Appendix A. Temperature series for the second virial coefficient of the Lennard-Jones fluid

A.1 Premises and conventions

The second virial coefficient B₂ is defined by the expansion of the pressure p of a one-component fluid in powers of its number density ρ,

p/(kT) = ρ + B₂(T) ρ² + O(ρ³),   (A1)

where T is the absolute temperature and k is Boltzmann's constant. With this convention B₂ is a volume per particle, and the molar coefficient is N_A B₂, with N_A the Avogadro constant. The derivation rests on four premises.

(i) The particles are identical, and their centres of mass obey classical equilibrium statistical mechanics. Any internal degrees of freedom are independent of the positions and contribute a factor g(T) per particle to the partition function.

(ii) The potential energy U is a sum over pairs of a function u(r) of the distance r between two centres.

(iii) At all distances, without a cutoff, u is the Lennard-Jones potential

u(r) = 4ε[(σ/r)¹² − (σ/r)⁶],   (A2)

in which the energy ε and the length σ are positive constants.

(iv) The fluid fills a cube of volume V, with no external field inside it. Expansions in the activity and in the density are treated as formal power series at finite V, and the limit V → ∞ is then taken in each coefficient.

The potential is positive for r < σ and negative for r > σ. Completing the square gives

u(r) = ε{[2(σ/r)⁶ − 1]² − 1},   (A3)

so that u ≥ −ε, with equality at r = 2^(1/6) σ. We use the reduced quantities

x = r/σ,   T* = kT/ε,   w = T*^(−1/2),   B* = B₂/v₀,   v₀ = 2πσ³/3.   (A4)

Throughout, T* > 0, and fractional powers of positive quantities denote their positive real values. The gamma function is defined for a > 0 by Euler's integral and obeys a recurrence:

Γ(a) = ∫₀^∞ y^(a−1) e^(−y) dy,   Γ(a + 1) = aΓ(a).   (A5)

The recurrence extends the definition to −1 < a < 0. In particular Γ(−1/4) = −4Γ(3/4) is negative, whereas Γ(a) is positive for a > 0.

A.2 The two-particle cluster integral

By premise (i) the momenta can be integrated out, and the grand partition function at chemical potential μ is

Ξ = Σ_{N≥0} z^N Z_N/N!,   Z_N = ∫ exp(−U/kT) d³r₁ … d³r_N.   (A6)

Here z = g exp(μ/kT)/Λ³ is the activity and Λ = h/√(2πmkT) is the thermal wavelength of a particle of mass m, with h Planck's constant. Each position is integrated over the cube, so that Z₁ = V, and Z₀ = 1. Introduce the Mayer function

f(r) = exp[−u(r)/kT] − 1.   (A7)

By premise (ii), exp(−U/kT) is the product of the factors 1 + f over all pairs. Multiplying out the product represents Z_N as a sum of diagrams on N points, with one bond for each factor f. For N = 2 there are two diagrams, the unbonded pair and the bonded pair, and Z₂ = V² + ∫∫ f(r₁₂) d³r₁ d³r₂, where r₁₂ is the distance between the two points.

The expansion ln(1 + ξ) = ξ − ξ²/2 + … applied to (A6) gives ln Ξ = Z₁z + (Z₂ − Z₁²)z²/2 + O(z³). The unbonded diagram cancels against Z₁², which leaves

(ln Ξ)/V = z + b₂z² + O(z³),   b₂ = (1/2) V⁻¹ ∫∫ f(r₁₂) d³r₁ d³r₂.   (A8)

To take the limit of large V we need bounds on f. For r ≤ σ the potential is not negative, so f lies between −1 and 0. For r ≥ σ the quantity ξ = −u/kT is not negative, is at most 4x⁻⁶/T* by (A2), and is at most 1/T* by (A3). Since e^ξ − 1 ≤ ξe^ξ for ξ ≥ 0, it follows that

|f| ≤ 1 for x ≤ 1,   0 ≤ f ≤ (4/T*) e^(1/T*) x⁻⁶ for x ≥ 1.   (A9)

Hence |f| is integrable over all space at every T* > 0.

Now use the separation of the two points as an integration variable in (A8). At fixed separation, the remaining integral is the volume common to the cube and a copy of it displaced by that separation. Divided by V, this volume lies between 0 and 1 and tends to 1 as the cube grows. The dominated convergence theorem, with |f| as the dominating function, then gives

b₂ → (1/2) ∫ f d³r = 2π ∫₀^∞ f(r) r² dr.   (A10)

In the grand canonical ensemble, p/(kT) is (ln Ξ)/V in this limit, and ρ is z times the derivative of the same quantity with respect to z at fixed T. Therefore

p/(kT) = z + b₂z² + O(z³),   ρ = z + 2b₂z² + O(z³).   (A11)

The second series is inverted by z = ρ − 2b₂ρ² + O(ρ³). Inserting this in the first gives p/(kT) = ρ − b₂ρ² + O(ρ³), and comparison with (A1) shows that B₂ = −b₂:

B₂ = −2π ∫₀^∞ {exp[−u(r)/kT] − 1} r² dr.   (A12)

For hard spheres of diameter σ, f is −1 inside r = σ and 0 outside, and (A12) gives 2πσ³/3. The unit v₀ in (A4) is thus the second virial coefficient of those spheres. For the potential (A2), division by v₀ gives

B* = −3 ∫₀^∞ {exp[−(4/T*)(x⁻¹² − x⁻⁶)] − 1} x² dx.   (A13)

The parameters ε and σ have disappeared from the integral, so B* is the same function of T* for every fluid that satisfies the premises.

A.3 Reduction to integrals of gamma-function type

The whole exponential in (A13) cannot be expanded and integrated term by term: for n ≥ 1 the product uⁿr² grows like r^(2−12n) as r → 0 and is not integrable. We therefore keep the repulsion in the exponent and expand the attraction. The first step is to remove the constant −1 from the integrand by an integration by parts. Since 3x² is the derivative of x³,

B* = −[x³f]₀^∞ + ∫₀^∞ x³ (df/dx) dx = ∫₀^∞ x³ (df/dx) dx.   (A14)

Both boundary terms vanish by (A9): the magnitude of x³f is at most x³ near the origin, and at most a constant times x⁻³ at large x.

The second step is to take the repulsive energy in units of kT as the integration variable, y = 4x⁻¹²/T* = 4w²x⁻¹². Then √y = 2wx⁻⁶, and the attractive term 4w²x⁻⁶ equals 2w√y. Consequently

u/kT = y − 2w√y,   x³ = (2w)^(1/2) y^(−1/4).   (A15)

In this variable f = exp(−y + 2w√y) − 1, and its derivative is

df/dy = −(1 − w/√y) exp(−y + 2w√y).

As x increases from 0 to ∞, y decreases monotonically from ∞ to 0. In (A14) we replace (df/dx) dx by (df/dy) dy and reverse the limits, which cancels the minus sign of the derivative:

B* = (2w)^(1/2) ∫₀^∞ y^(−1/4) (1 − w/√y) exp(−y + 2w√y) dy.   (A16)

This is a difference of two integrals of the same form,

B* = (2w)^(1/2) [J(3/4) − wJ(1/4)],   J(a) = ∫₀^∞ y^(a−1) exp(−y + 2w√y) dy.   (A17)

The separation is legitimate because each integral is finite. Indeed, the inequality (√y − 2w)² ≥ 0 is equivalent to 2w√y ≤ y/2 + 2w². The exponential in J is therefore at most exp(2w²) exp(−y/2), and for a > 0 Euler's integral gives J(a) ≤ 2^a Γ(a) exp(2w²).

A.4 Term-by-term integration

Expand the factor that contains the attraction:

exp(2w√y) = Σ_{j≥0} (2w)^j y^(j/2)/j!.

After multiplication by y^(a−1) e^(−y), every term is positive for y > 0. The monotone convergence theorem then allows the sum and the integral to be interchanged, with no restriction on the size of w. Each of the resulting integrals has the form (A5), so that

J(a) = Σ_{j≥0} (2w)^j Γ(a + j/2)/j!,   a > 0.   (A18)

This series of positive terms converges because its sum J(a) is finite.

For J(3/4) the argument of the gamma function is (2j + 3)/4. For wJ(1/4) we write w = (2w)/2, which raises the power of 2w in each term by one, and then shift the summation index by one so that the power is again j. The argument becomes 1/4 + (j − 1)/2 = (2j − 1)/4, and the factorial becomes 1/(j − 1)! = j/j!. The two series are

J(3/4) = Σ_{j≥0} [(2w)^j/j!] Γ((2j + 3)/4),
wJ(1/4) = Σ_{j≥0} [(2w)^j/j!] (j/2) Γ((2j − 1)/4).   (A19)

The second sum has been extended to j = 0; the added term is zero because it contains the factor j and Γ(−1/4) is finite.

Two convergent series may be subtracted term by term. Since (2j + 3)/4 exceeds (2j − 1)/4 by one, the recurrence in (A5) gives, for every j ≥ 0,

Γ((2j + 3)/4) − (j/2) Γ((2j − 1)/4)
= [(2j − 1)/4 − j/2] Γ((2j − 1)/4)
= −(1/4) Γ((2j − 1)/4).   (A20)

It remains to restore the prefactor in (A17). It turns (2w)^j into (2w)^(j+1/2), which by (A4) equals 2^(j+1/2) T*^(−(2j+1)/4). The result is

B₂/(2πσ³/3) = − Σ_{j≥0} [2^(j+1/2)/(4·j!)] Γ((2j − 1)/4) T*^(−(2j+1)/4).   (A21)

Under premises (i) to (iv), equation (A21) holds for every T* > 0.

A.5 Recurrence, convergence and truncation error

Write the series as

B* = Σ_{j≥0} tⱼ,   tⱼ = cⱼ T*^(−(2j+1)/4),   cⱼ = −2^(j+1/2) Γ((2j − 1)/4)/(4·j!).   (A22)

The first two coefficients are

c₀ = √2 Γ(3/4) = 1.7330,   c₁ = −Γ(1/4)/√2 = −2.5637.

For j ≥ 1 the argument of the gamma function is positive. Thus c₀ is positive and all the other coefficients are negative.

Raising j by two multiplies the power of 2 by 4, the gamma function by (2j − 1)/4, and the factorial by (j + 1)(j + 2). Hence

cⱼ₊₂ = (2j − 1) cⱼ/[(j + 1)(j + 2)].   (A23)

All coefficients follow from c₀ and c₁ by rational factors; the next four are c₂ = −c₀/2, c₃ = c₁/6, c₄ = −c₀/8 and c₅ = c₁/24. For the terms themselves, the inequality 2j − 1 < 2(j + 1) gives

0 < tⱼ₊₂/tⱼ = (2j − 1)/[(j + 1)(j + 2)T*] < 2/[(j + 2)T*],   j ≥ 1.   (A24)

At fixed T* this ratio tends to zero as j → ∞. By the ratio test, the terms of even index and the terms of odd index each form an absolutely convergent series, and so (A21) converges absolutely for every T* > 0. Because each |tⱼ| decreases with increasing T*, the Weierstrass test shows that the convergence is uniform on every range of T* that has a positive lower bound.

The same inequality bounds the truncation error. Let Sₙ = t₀ + … + tₙ, with n ≥ 0. All omitted terms are negative, so Sₙ − B* is the sum of their magnitudes, and it exceeds the sum of the first two of them, Dₙ = |tₙ₊₁| + |tₙ₊₂|. For j ≥ n + 1 the ratio in (A24) is less than qₙ = 2/[(n + 3)T*]. If qₙ < 1, the omitted terms of each parity are dominated by a geometric series of ratio qₙ, and

Dₙ < Sₙ − B* < Dₙ/(1 − qₙ).   (A25)

The partial sums therefore approach B* from above. The condition qₙ < 1 reads n + 3 > 2/T*, and at any given temperature it is met by taking enough terms.

The recurrence also gives a closed form. Kummer's function M(a, b, ζ) is the power series in ζ whose term of index l = 0 is 1 and in which the term of index l + 1 is (l + a)ζ/[(l + b)(l + 1)] times the term of index l. Setting j = 2l in (A23) gives the factor (l − 1/4)/[(l + 1/2)(l + 1)], and setting j = 2l + 1 gives (l + 1/4)/[(l + 3/2)(l + 1)]. Each step of two in j also brings a factor 1/T*. Summing the even and the odd terms separately, as absolute convergence permits, we obtain

B* = c₀ T*^(−1/4) M(−1/4, 1/2, 1/T*) + c₁ T*^(−3/4) M(1/4, 3/2, 1/T*).   (A26)

A.6 Dependence on temperature

The Boyle temperature. Taking out the leading power of T* gives

B* = T*^(−1/4) G(w),   G(w) = Σ_{j≥0} cⱼwʲ = c₀ − |c₁|w − |c₂|w² − ….   (A27)

The power series G converges for every w, so it is continuous and may be differentiated term by term. It starts from G(0) = c₀ > 0 and has a negative derivative for w ≥ 0. For w > 0 it lies below c₀ − |c₁|w, and it therefore tends to −∞ as w → ∞. It follows that G has a single positive zero, w_B, which defines the reduced Boyle temperature T*_B = 1/w_B².

Since w decreases as T* increases, B₂ is negative below T*_B and positive above it, and B* → −∞ as T* → 0. By (A1), B₂ is the slope of the compressibility factor p/(ρkT) against ρ at zero density. This slope thus changes sign once, at the Boyle temperature.

The zero can be approached through the polynomials obtained by cutting off G after the term j = n, with n ≥ 1. By the argument just given, each has a single positive zero. Each lies above the next polynomial and above G for w > 0, so these zeros decrease with n and stay above w_B. They converge to w_B, because at any w > w_B the polynomials become negative for large enough n. The corresponding temperatures are therefore increasing lower bounds that converge to T*_B. For n = 1 the bound is (c₁/c₀)² = 2.1884; for n = 2, 4 and 8 the bounds are 3.1080, 3.3972 and 3.4179. With n = 30 the zero is

T*_B = 3.4179,   (A28)

and at this temperature (A25) limits the truncation error in B* to 7.1 × 10⁻²³.

The maximum. Differentiating (A22) term by term gives

dB*/dT* = −(1/4) T*^(−5/4) H(w),   H(w) = Σ_{j≥0} (2j + 1) cⱼwʲ = G(w) + 2w dG/dw.   (A29)

The coefficients of H have the same signs as those of G. Hence H too decreases strictly from c₀ to −∞ and has a single positive zero, w_M. At w_B the function G vanishes and its derivative is negative, so H(w_B) < 0 and w_M < w_B. The temperature T*_M = 1/w_M² therefore lies above the Boyle temperature. By (A29), B* increases for T* < T*_M and decreases for T* > T*_M. Summation through j = 30 places this maximum at T*_M = 25.15, where B* = 0.5285.

The high-temperature limit. As T* → ∞, w tends to zero and G(w) tends to c₀. With c₂ = −c₀/2, equation (A27) becomes

B* = √2 Γ(3/4) T*^(−1/4) [1 − (|c₁|/c₀) T*^(−1/2) − (1/2) T*^(−1) − O(T*^(−3/2))],   (A30)

where |c₁|/c₀ = 1.479. Thus B₂ falls to zero through positive values, asymptotically as T*^(−1/4). The factor in square brackets is G(w)/c₀. It is less than 1 at every finite temperature, rises monotonically with T*, and reaches 9/10 at T* = 229.

The leading term is the second virial coefficient of the repulsion alone. If the attractive term is deleted from (A2), then f = e^(−y) − 1, and the steps leading to (A16) give

(2w)^(1/2) ∫₀^∞ y^(−1/4) e^(−y) dy = (2w)^(1/2) Γ(3/4) = t₀.

The repulsive energy equals kT at y = 1, that is, at the distance d = σ(4/T*)^(1/12). In terms of this distance, v₀t₀ = Γ(3/4) · 2πd³/3. The exponent −1/4 is therefore −3/12: the volume of the repulsive core is proportional to d³, and d is proportional to T^(−1/12). The remaining terms, j ≥ 1, together give the change in B* caused by the attraction, and each of them lowers B*.

How many terms of (A22) does it take to reproduce this dependence on temperature? The figure compares B*, summed through j = 30, with the partial sums S₀, S₁ and S₂ on a logarithmic scale of T*: the repulsive term S₀ = t₀ is positive and falls monotonically, but S₁ already has both a change of sign and a maximum, which in B* lie at T*_B = 3.42 and T*_M = 25.2. Each partial sum lies above B*, and its error grows as T* falls, so that more terms are needed at low temperature.

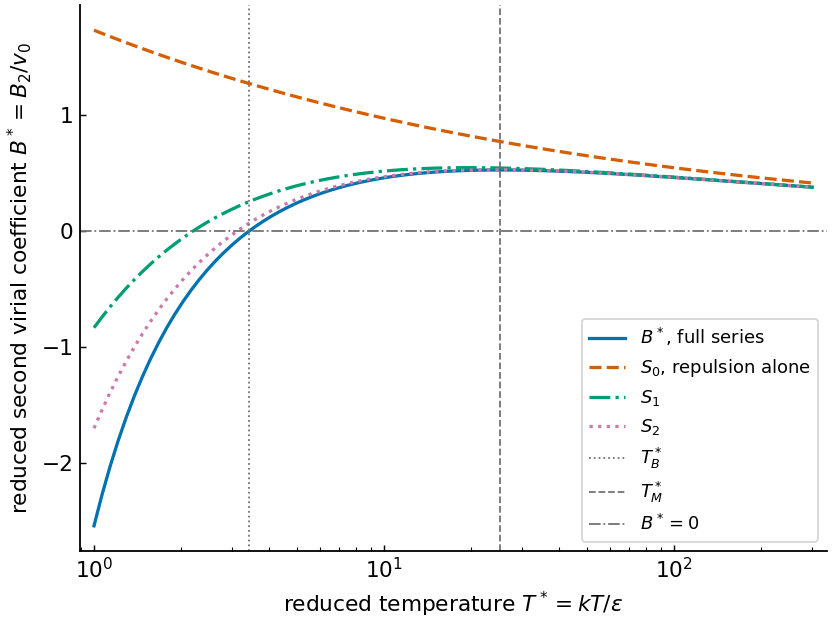

A.7 Numerical illustration: a model of oxygen

As a model of oxygen gas, take a fluid that obeys premises (i) to (iv) with the assumed parameters ε/k = 118 K and σ = 3.58 Å. The values that follow are those of this model. Its molar unit of volume is

N_A v₀ = 2πN_A σ³/3 = 57.87 cm³/mol.

At T = 300 K the reduced temperature is T* = 2.5424. The coefficients and terms of (A22), and their partial sums, are as follows.

j     cⱼ     tⱼ     Sⱼ
0     1.733001     1.372426     1.372426
1     -2.563693     -1.273317     0.099109
2     -0.866500     -0.269910     -0.170802
3     -0.427282     -0.083473     -0.254275
4     -0.216625     -0.026541     -0.280816
5     -0.106821     -0.008208     -0.289024
6     -0.050546     -0.002436     -0.291460
7     -0.022890     -0.000692     -0.292152
8     -0.009929     -0.000188     -0.292340

The first two terms cancel to less than a tenth of t₀, leaving a positive sum. The term j = 2 makes the partial sum negative, and this fixes the sign of B₂, since all later terms are negative. For n = 8 the quantities in (A25) are D₈ = 6.15 × 10⁻⁵ and q₈ = 0.0715, so that

-0.292406 < B* < -0.292401.

Summation through j = 30 gives B* = -0.292405, and numerical quadrature of the integral (A13) gives -0.292405. The molar second virial coefficient of the model at 300 K is therefore

N_A B₂ = −16.9 cm³/mol.

At a molar density of 40 mol/m³, the term B₂ρ contributes −6.77 × 10⁻⁴ to the compressibility factor p/(ρkT). The negative sign agrees with the position of 300 K below the Boyle temperature of the model, which by (A28) is T_B = (ε/k) T*_B = 403 K.